# Choosing a heating rate for a wanted amount of NO

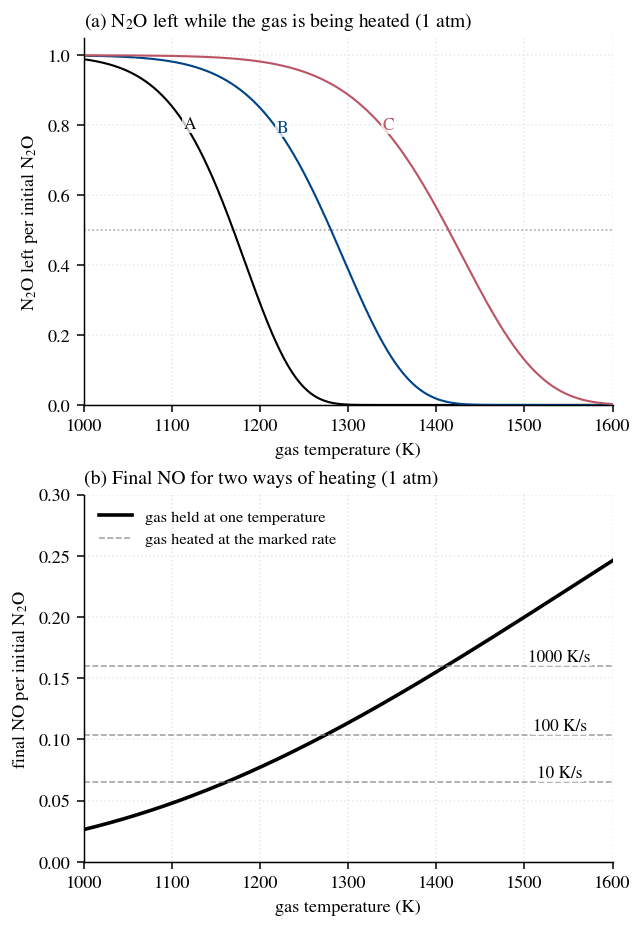

**Question**

I want to heat N₂O at a steady rate and end up with 0.13 NO per initial N₂O. Panel (b) has no dashed line at that height, and the curves in panel (a) have letters instead of rates. Can I still get a heating rate out of this? And could I check it with a sensor that only sees N₂O?

**Reply**

Yes to both. The trick is to give each heated gas a single temperature that stands for its whole journey.

**1. Put rates on the letters.** Fast heating leaves the gas less time at each temperature, so its N₂O survives to hotter conditions. The curves therefore run from slowest on the left to fastest on the right: A is 10 K/s, B is 100 K/s and C is 1000 K/s.

**2. Link the panels.** Find where B crosses the dotted half-way line in (a), at about 1280 K. Go straight down to the thick curve in (b). You land almost on the dashed line for 100 K/s. Now do the same with A and C: each drop ends close to its own dashed line, within about 10 K sideways.

So the temperature at which half the N₂O has gone tells you, nearly, how much NO you will finally have. One is a temperature found by watching N₂O disappear, the other an amount of NO counted at the end.

Why does this work? N₂O breaks up into N₂ and a free O atom. That atom can attack another N₂O, giving either two NO or just N₂ and O₂. In this model, heat favours the NO route. It also makes O attack N₂O faster, so fewer O atoms are lost to reactions with NO already present. The final NO therefore depends on how hot the gas is *while the N₂O is reacting*, and the half-way point marks the middle of that stretch.

**3. Find your target temperature.** Go across from 0.13 in (b) to the thick curve, then down to the axis: about 1340 K. You want a heating rate that puts the half-way point there.

**4. Turn it into a rate.** In (a), mark 1340 K on the dotted line. It falls between B and C. Read C's crossing and work out

$$\text{fraction of the way}=\frac{1340-1280}{T_C-1280},$$

where $T_C$ is your reading in kelvin. You should get about 0.45. From B to C the heating rate grows tenfold, and break-up speeds up roughly exponentially with temperature, so share out the *powers of ten*, not the K/s:

$$100\ \text{K/s}\times10^{0.45}\approx 280\ \text{K/s}.$$

Given how well the graph can be read, call it 300 K/s.

**5. Check it with your N₂O sensor.** Record the gas temperature when half the N₂O is left. Suppose it says 1220 K. Look up 1220 K on the thick curve: you are heading for only about 0.08 NO, so heat faster. If it says more than 1340 K, heat more slowly. You can make that decision without an NO sensor, as long as the heating carries on until the N₂O is used up.

Before you set a real furnace, two things matter:

- The curves come from a reaction model at 1 atm with round-number rate parameters, not evaluated rate data. Use the 300 K/s to learn the method, not as a recipe.
- The model sets the gas temperature from outside and leaves out the heat released by the reactions. That suits very narrow channels or well-diluted N₂O. Undiluted N₂O in a wide tube can heat itself far beyond the planned temperature, and then the heating rate you chose is no longer the one the gas follows.